# Choosing a drain voltage when hot electrons collide

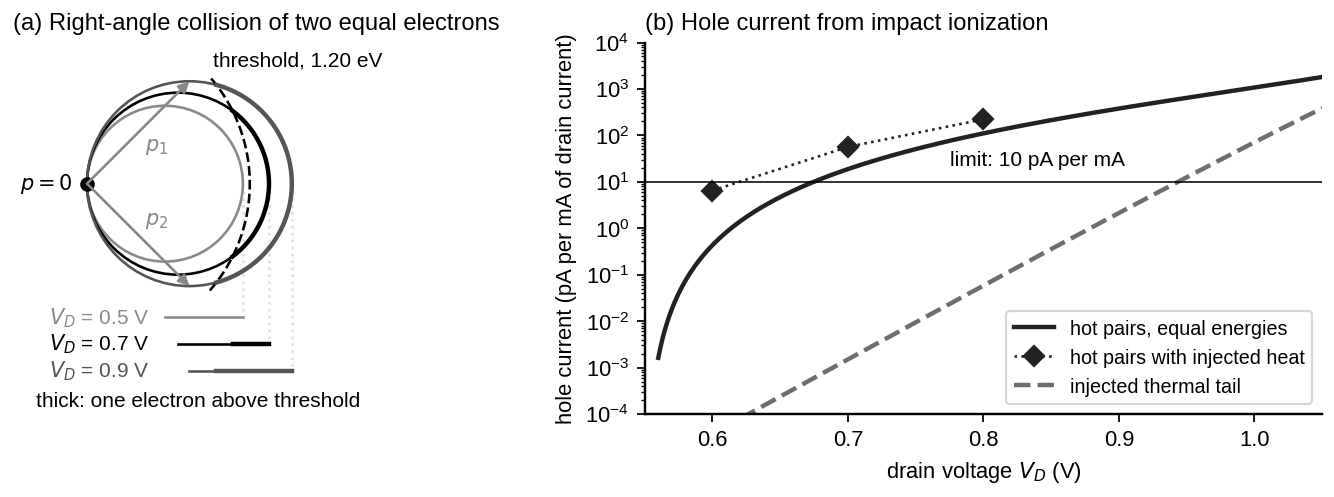

Suppose a short silicon transistor at 300 K may carry at most 10 pA of impact-ionization hole current per mA of drain current. Which drain voltage $V_D$ is allowed?

In the model used here, an electron reaches the drain with kinetic energy $U = qV_D + 0.05$ eV, plus the heat it brought from the source. Ionization needs 1.20 eV. If only the thermal tail of single electrons supplied that energy, the dashed curve in panel (b) would permit about 0.94 V.

Panel (a) shows a second supply. Two electrons of energy $U$ meet at right angles. Their final momenta lie at opposite ends of a diameter of the circle, and squared distance from $p=0$ measures kinetic energy. When one electron stops at $p=0$, the other sits at the far right with $2U$. At 0.7 V this is 1.50 eV, and the thick arc marks every outcome that leaves one electron able to ionize. The arc first appears when $2U = 1.20$ eV, at $V_D = 0.55$ V.

The solid curve falls steeply towards this voltage because it gives both partners exactly $U$. Injected heat adds to the energy of the pair, so the diamonds lie higher, most of all at the lowest voltage. They are the points to design by. Among the three voltages calculated, take the one whose diamond lies below the limit line. Its margin is less than a factor of two, and the next diamond, 0.1 V higher, costs almost a factor of nine in hole current.

If the circuit needs 0.7 V, the hot-electron density must come down instead. At fixed screening and hot-electron lifetime, the pair current per mA is proportional to that density, so the height of the 0.7 V diamond above the limit line gives the required reduction factor.

These are starting values. They assume $10^{18}$ hot electrons per cm³ with randomized directions, and a rough ionization rate; a nearly ballistic beam would produce fewer holes at these voltages.